Student: The Pryce spin Hamiltonian is supposed to give both the g-shift and the zero-field splitting of an ion from a single tensor. One is a response to a magnetic field, and the other exists without any field. Why should they be related?

Lecturer: Because the field and the spin act on the orbital motion through the same operator, the orbital angular momentum L. We can turn that into a derivation with four premises. Angular momenta are measured in units of ħ, and the indices j and k run over x, y, z.

First, the ion stays within one Russell–Saunders term with fixed quantum numbers L and S. Its states are combinations of products of 2L + 1 orbital states and 2S + 1 spin states.

Second, the surroundings enter through a crystal-field Hamiltonian H₀ that acts on the orbital factor and is real in the position representation. Its eigenstates within the term are |n⟩, with energies E_n.

Third, the lowest orbital state |0⟩ is nondegenerate. This is what "orbital singlet" means.

Fourth, the full Hamiltonian is H = H₀ + V, with

V = λ L·S + μ_B B·(L + g_e S),   (1)

and V is small compared with the gap from |0⟩ to the first excited orbital state. Here B is the magnetic field, the Bohr magneton μ_B is positive, and g_e = 2.0023 is taken positive, so the magnetic moment is −μ_B(L + g_e S).

Student: I object to (1) already. Spin–orbit coupling acts on each electron, as ζ Σ_i ℓ_i·s_i with a positive constant ζ. What entitles you to write λ L·S?

Lecturer: The first premise does. The operator is a sum of products of an orbital vector and a spin vector. By the Wigner–Eckart theorem, its matrix within one term is proportional to that of L·S, so one diagonal element fixes λ.

Take the Hund ground term of a d shell with L > 0, and its state with M_L = L and M_S = S, which is a single determinant. There the expectation value of λ L·S is λLS, and that of the one-electron sum is ζ Σ m_ℓ m_s. Below half filling every electron has m_s = 1/2, and the sum is ζL/2. Above half filling the five spin-up electrons have Σ m_ℓ = 0, the spin-down electrons carry all of M_L, and the sum is −ζL/2. Therefore

λ = +ζ/(2S) below half filling, λ = −ζ/(2S) above it.   (2)

This gives λ = ζ/3 for d³, λ = −ζ/2 for d⁸ and λ = −ζ for d⁹.

Student: Then λ L·S should shift the ground level in first order. Why would we need to go further?

Lecturer: Because that first-order term vanishes. Since H₀ is real, its eigenfunctions can be chosen real. The operator L is a sum of terms −i r × ∇, so its matrix elements between real functions are purely imaginary. It is also Hermitian, so its diagonal elements are real. A number that is both real and purely imaginary is zero, and so

⟨0|L_j|0⟩ = 0,   ⟨n|L_j|0⟩ = i a_nj,   ⟨0|L_j|n⟩ = −i a_nj,   (3)

with real numbers a_nj. The first of these statements is the quenching of the orbital angular momentum.

Student: That seems to prove too much. I can choose real functions in a degenerate level as well, and your argument never used the third premise.

Lecturer: In a degenerate level the diagonal elements would still vanish, but L could have elements between different members of the level, and those would act in first order. For a singlet, the block of L within the ground level is a single number, and (3) makes it zero. The degeneracy that remains is that of the 2S + 1 spin states.

Student: So the level is degenerate after all, and I cannot use the nondegenerate formula for the second-order energy.

Lecturer: We therefore derive an operator on the spin states instead of a number. Let P = |0⟩⟨0| project on the ground level, leaving the spin untouched, and let Q = 1 − P. Split an eigenstate of energy E into φ = Pψ and χ = Qψ. Since H₀ commutes with P, the two projections of Hψ = Eψ are

(E − E₀)φ = PVφ + PVχ,
(E − QHQ)χ = QVφ.

Solve the second for χ and insert the result in the first:

(E − E₀)φ = [PVP + PVQ (E − QHQ)⁻¹ QVP] φ.   (4)

By the fourth premise, E lies close to E₀ and far from the eigenvalues of QHQ in the excited space, so the inverse exists. With G = (E₀ − H₀)⁻¹ in that space, it expands as

(E − QHQ)⁻¹ = G + G [QVQ − (E − E₀)] G + …

The difference E − E₀ is at least of first order in V, and the inverse in (4) already stands between two factors of V. Every term after G thus contributes in third or higher order. Through second order, the energies measured from E₀ are the eigenvalues of

H_eff = ⟨0|V|0⟩ − Σ_n ⟨0|V|n⟩⟨n|V|0⟩/(E_n − E₀).   (5)

Here and below the sum over n omits n = 0. The brackets are taken over the orbital states, so each of them is still an operator on the spin.

Student: V has three pieces, so I expect nine products in the second-order sum. I do not see a single tensor coming out of that.

Lecturer: Regroup V according to what multiplies L:

V = g_e μ_B B·S + Σ_j L_j W_j,   W_j = λS_j + μ_B B_j.

The first piece does not act on the orbital state, so it has no element between |0⟩ and a different orbital state. The second piece has no diagonal element, by (3). Hence

⟨0|V|0⟩ = g_e μ_B B·S,   ⟨n|V|0⟩ = Σ_k ⟨n|L_k|0⟩ W_k.

Putting these into (5) gives

H_eff = g_e μ_B B·S − Σ_jk Λ_jk W_j W_k,   (6)

where

Λ_jk = Σ_n ⟨0|L_j|n⟩⟨n|L_k|0⟩/(E_n − E₀).   (7)

The spin and the field reach the excited orbital states in the one combination W. All the information about the crystal field is therefore contained in Λ, which has the dimension of an inverse energy.

Student: But the components of W contain spin operators, and those do not commute. An antisymmetric part of Λ would multiply the commutator of S_j and S_k and leave a term linear in the spin at zero field.

Lecturer: It would, but (3) removes that part. Substitution in (7) gives

Λ_jk = Σ_n a_nj a_nk/(E_n − E₀),

which is real and symmetric. Moreover, for any real vector u,

Σ_jk u_j Λ_jk u_k = Σ_n (Σ_j u_j a_nj)²/(E_n − E₀) ≥ 0,

because every denominator is positive. So Λ has three orthogonal principal axes, and none of its principal values is negative.

Now expand the product in (6), keeping the order of the spin operators:

W_j W_k = λ² S_j S_k + λμ_B (S_j B_k + B_j S_k) + μ_B² B_j B_k.

The components of B are numbers and Λ is symmetric, so the two mixed terms give equal sums. Collecting terms, we obtain the Pryce spin Hamiltonian,

H_eff = Σ_jk [μ_B B_j g_jk S_k + D_jk S_j S_k − μ_B² Λ_jk B_j B_k],   (8)

with

g_jk = g_e δ_jk − 2λΛ_jk,   D_jk = −λ²Λ_jk.   (9)

The last term of (8) contains no spin operator. It lowers all spin states equally and drops out of their energy differences. Eliminating Λ from (9) gives the relation you asked about:

D_jk = (λ/2)(g_jk − g_e δ_jk).   (10)

The g tensor and the D tensor thus share their principal axes with Λ.

Student: I distrust that factor 2 in g. You showed that the orbital moment is quenched, and now it has come back. Where does it come from?

Lecturer: It is quenched in |0⟩, but spin–orbit coupling changes the state. At zero field and to first order, the excited-space part is χ = GQVφ. For a spin state |σ⟩ the perturbed state is then

|ψ⟩ = |0⟩|σ⟩ − λ Σ_n Σ_k |n⟩ S_k|σ⟩ ⟨n|L_k|0⟩/(E_n − E₀).

In the expectation value of L_j, the correction enters once in the ket and once in the bra. Each contributes −λ Σ_k Λ_jk ⟨S_k⟩, so to first order in λ

⟨L_j⟩ = −2λ Σ_k Λ_jk ⟨S_k⟩.

The Zeeman energy μ_B B·⟨L⟩ of this induced orbital moment reproduces the shift in (9), factor 2 included.

The sign follows too. The principal values of Λ are not negative, so by (2) the principal g values lie at or below g_e for a shell less than half full, and at or above g_e for a shell more than half full.

Student: You have a whole tensor D_jk. How does it reduce to a single zero-field parameter D?

Lecturer: Work in the principal axes, where the zero-field term is D_xx S_x² + D_yy S_y² + D_zz S_z². Write its first two terms as

½(D_xx + D_yy)(S_x² + S_y²) + ½(D_xx − D_yy)(S_x² − S_y²),

and use S_x² + S_y² = S(S + 1) − S_z². The zero-field term becomes

D[S_z² − S(S + 1)/3] + E_r(S_x² − S_y²) + (D_xx + D_yy + D_zz) S(S + 1)/3,   (11)

with the axial and rhombic parameters defined by

D = D_zz − ½(D_xx + D_yy),   E_r = ½(D_xx − D_yy).

The last term of (11) is a common shift of the spin states.

Suppose now that z is a fourfold axis of the site. A quarter turn about it leaves H₀ unchanged and takes the real, nondegenerate state |0⟩ into ±|0⟩, so it leaves Λ unchanged. It sends x to y and y to −x, which forces Λ_xx = Λ_yy and makes the off-diagonal elements of the symmetric tensor vanish. Write ∥ for the zz component and ⊥ for the xx and yy components. Then E_r = 0, and (9) gives

D = −λ²(Λ∥ − Λ⊥) = λ(g∥ − g⊥)/2.   (12)

Apart from a constant, the zero-field energies are DM², where M is the eigenvalue of S_z. For S = 1, the energy of M = ±1 minus that of M = 0 is D. For S = 3/2, the energy of M = ±3/2 minus that of M = ±1/2 is 2D.

Student: Equation (12) no longer mentions any excitation energy. Can I then forget the premises and use it for any ion?

Lecturer: No, they are its range of validity. We took one constant λ outside the sum over n, which rests on all the intermediate states belonging to the same term. We used the same operator L in the spin–orbit and Zeeman terms, which is the form assumed in (1). We also needed an orbital singlet, and we stopped at second order. If Δ stands for an orbital excitation energy, the next term of the expansion of (4) carries one more factor of V/Δ. At weak field it adds terms of order (λ/Δ)² to g and of order λ³/Δ² to D_jk.

Student: Then let me see Λ calculated. The sum in (7) runs over all the excited states of the term, and I do not want to find them all.

Lecturer: In the cases below each L_j|0⟩ is an eigenstate of H₀, so it is enough to know these three states and their energies. We need the action of ℓ = −i r × ∇ on the real d orbitals. With a common radial factor and equal norms, these are

d_xy ∝ xy,   d_yz ∝ yz,   d_zx ∝ zx,
d_x²−y² ∝ (x² − y²)/2,   d_z² ∝ (2z² − x² − y²)/(2√3).

The operator ℓ does not act on the radial factor. For example, ℓ_z = −i(x ∂/∂y − y ∂/∂x) turns (x² − y²)/2 into −i(−xy − xy) = 2i xy. The same differentiation, with cyclic permutations for ℓ_x and ℓ_y, gives

ℓ_z d_x²−y² = 2i d_xy,   ℓ_x d_x²−y² = −i d_yz,   ℓ_y d_x²−y² = −i d_zx,   (13)

ℓ_z d_xy = −2i d_x²−y²,   ℓ_z d_yz = −i d_zx,   ℓ_z d_zx = i d_yz.   (14)

Take first an octahedral field, defined by placing d_x²−y² and d_z² at an energy Δ above d_xy, d_yz and d_zx. For d³ with three parallel spins, the state of lowest crystal-field energy is the single determinant

|0⟩ = |d_xy, d_yz, d_zx|.

The operator L_z acts on each of the three orbitals in turn. By (14), acting on d_yz or d_zx produces an orbital that is already occupied, and the determinant vanishes. What remains is

L_z|0⟩ = −2i |d_x²−y², d_yz, d_zx|.

This state has squared norm 4. It has one electron promoted, so it is an eigenstate of the crystal field at an energy Δ above |0⟩.

Student: Those are crystal-field determinants. Your first premise demands states of one free-ion term, and you have not shown that they are.

Lecturer: The three cubic axes are equivalent, so L_x|0⟩ and L_y|0⟩ also have squared norm 4 and are eigenstates at the same energy Δ. Hence ⟨0|L²|0⟩ = 12, which is L(L + 1) for L = 3. Three d electrons with parallel spins have M_L at most 2 + 1 + 0 = 3, reached by a single determinant, so they have one term with L = 3 and none with larger L. An expectation value equal to the largest eigenvalue requires an eigenstate, so |0⟩ lies wholly in that F term. Since L_j commutes with L², the states L_j|0⟩ lie in it too.

The sum (7) thus has one contribution for each axis. With three fourfold axes the tensor is isotropic, and

Λ_jk = (4/Δ) δ_jk,   g = g_e − 8λ/Δ,   D = E_r = 0.   (15)

For d⁸ with M_S = 1, the five spin-up electrons form a half shell with no orbital angular momentum, and the three spin-down electrons form the same determinant as before. So (15) holds for both configurations. With (2) it gives g = g_e − 8ζ/(3Δ) for d³ and g = g_e + 4ζ/Δ for d⁸.

Student: So there is a g-shift without any zero-field splitting, although both come from one tensor.

Lecturer: Yes. The g-shift contains the whole of Λ, whereas by (11) the splitting contains its traceless part, and an isotropic tensor has none.

Student: What about Cu²⁺? It is d⁹, and in an octahedral field its vacancy can sit in d_x²−y² or in d_z² at the same energy. That violates the third premise.

Lecturer: It does, so we take a tetragonal site, of symmetry D₄h, with four equivalent oxygen neighbours on the x and y axes. The d⁹ configuration has a single term, with L = 2 and S = 1/2. Its five orbital states transform under rotations as the five d orbitals do, so L acts on them as in (13) and (14). We label each state by the orbital that holds the vacancy.

In D₄h the states x² − y², xy and z² and the pair yz, zx belong to four different symmetry species, so H₀ is diagonal in them. We take x² − y² as the ground state, with xy at an energy Δ₁ above it, the pair yz, zx at Δ₂, and z² at Δ₃, all three energies being positive.

By (13), L_z connects the ground state to xy with squared matrix element 4. The operators L_x and L_y connect it to yz and zx, each with squared matrix element 1. No component connects it to z², so Δ₃ does not enter. Thus Λ∥ = 4/Δ₁ and Λ⊥ = 1/Δ₂, and with λ = −ζ,

g∥ = g_e + 8ζ/Δ₁,   g⊥ = g_e + 2ζ/Δ₂.   (16)

Student: Now I have a contradiction. If g∥ differs from g⊥, then (12) gives a nonzero D. But the ion has an odd number of electrons and its zero-field Hamiltonian is invariant under time reversal, so Kramers' theorem forbids the doublet to split.

Lecturer: The coefficient is nonzero, but the operator it multiplies vanishes. For S = 1/2 we have S_z² − S(S + 1)/3 = 1/4 − 1/4 = 0. More generally, spin-1/2 operators obey S_j S_k + S_k S_j = δ_jk/2, so for any symmetric tensor the zero-field term equals (D_xx + D_yy + D_zz)/4 times the unit operator. A splitting from (8) at zero field requires S ≥ 1.

For Cu²⁺ the D tensor lowers both members of the doublet by the same amount, and (10) ties this common shift δE to the g values:

δE = −ζ²[1/Δ₁ + 1/(2Δ₂)] = (λ/8)[(g∥ − g_e) + 2(g⊥ − g_e)].   (17)

Student: Then give me numbers, and a check that does not use the perturbation expansion.

Lecturer: Take a model of a Cu²⁺ impurity on a tetragonal site in a gate oxide. Its assumed parameters are ζ = 100 meV, Δ₁ = 2.0 eV, Δ₂ = 2.5 eV and Δ₃ = 1.5 eV, so the results are those of the model. The ratios that enter (16) are ζ/Δ₁ = 0.050 and ζ/Δ₂ = 0.040. The tensor has the components

Λ∥ = 2 eV⁻¹,   Λ⊥ = 0.400 eV⁻¹,

and (16) gives

g∥ = 2.4023,   g⊥ = 2.0823.

Both exceed g_e, as the negative λ requires. By (8), a field of 1 T splits the doublet by g∥μ_B B = 0.139 meV when it lies along z, and by g⊥μ_B B = 0.121 meV when it lies along x. Equation (12) gives the coefficient D = −16 meV, which splits nothing, and (17) gives the common shift δE = −7 meV.

For the check, write H₀ + V as a 10 × 10 matrix in the five orbital and two spin states, and diagonalise it numerically. At zero field the lowest level is twofold degenerate and is shifted by −6.82 meV. At 1 T, dividing its splitting by μ_B B gives g∥ = 2.3875 and g⊥ = 2.0722.

Student: Those lie below the values from (16), by 0.0148 and 0.0101. How do I know that this is the higher-order remainder and not a wrong factor in (9)?

Lecturer: The two possibilities scale differently with ζ. A wrong factor in (9) would leave a difference linear in ζ, which would fall by a factor of 2 when ζ is halved. The remainder of our expansion begins at order ζ², so it should fall by a factor close to 4. Repeating the diagonalisation with ζ halved and the same crystal field reduces the difference by a factor of 4.27 for g∥ and 4.00 for g⊥. Both are close to 4, so the differences scale as the higher-order remainder, and the shifts linear in ζ are those given by −2λΛ.

The spin–orbit constant ζ is varied in the plot, which compares g∥ and g⊥ from (16) with those from the diagonalisation at B = 1 T, with Δ₁ = 2.0 eV, Δ₂ = 2.5 eV and Δ₃ = 1.5 eV held fixed. The straight lines of (16) leave g_e with the same slopes as the numerical curves. As ζ grows, the numerical values fall increasingly below them, but at the model's ζ = 100 meV the difference is still a small part of each g-shift.

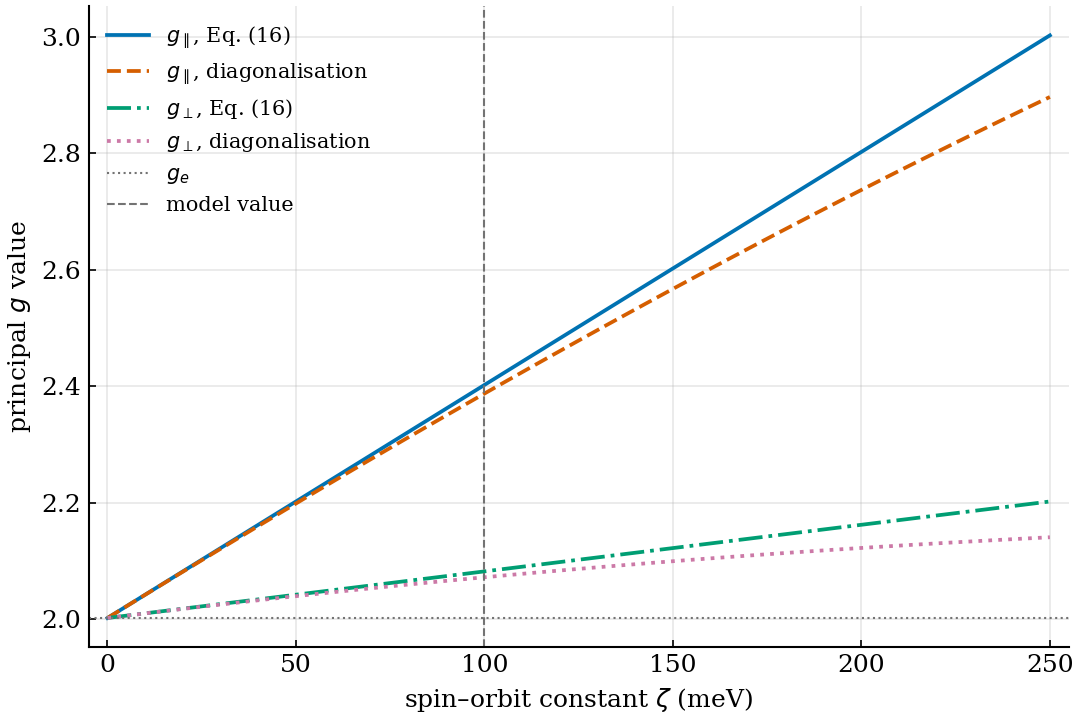

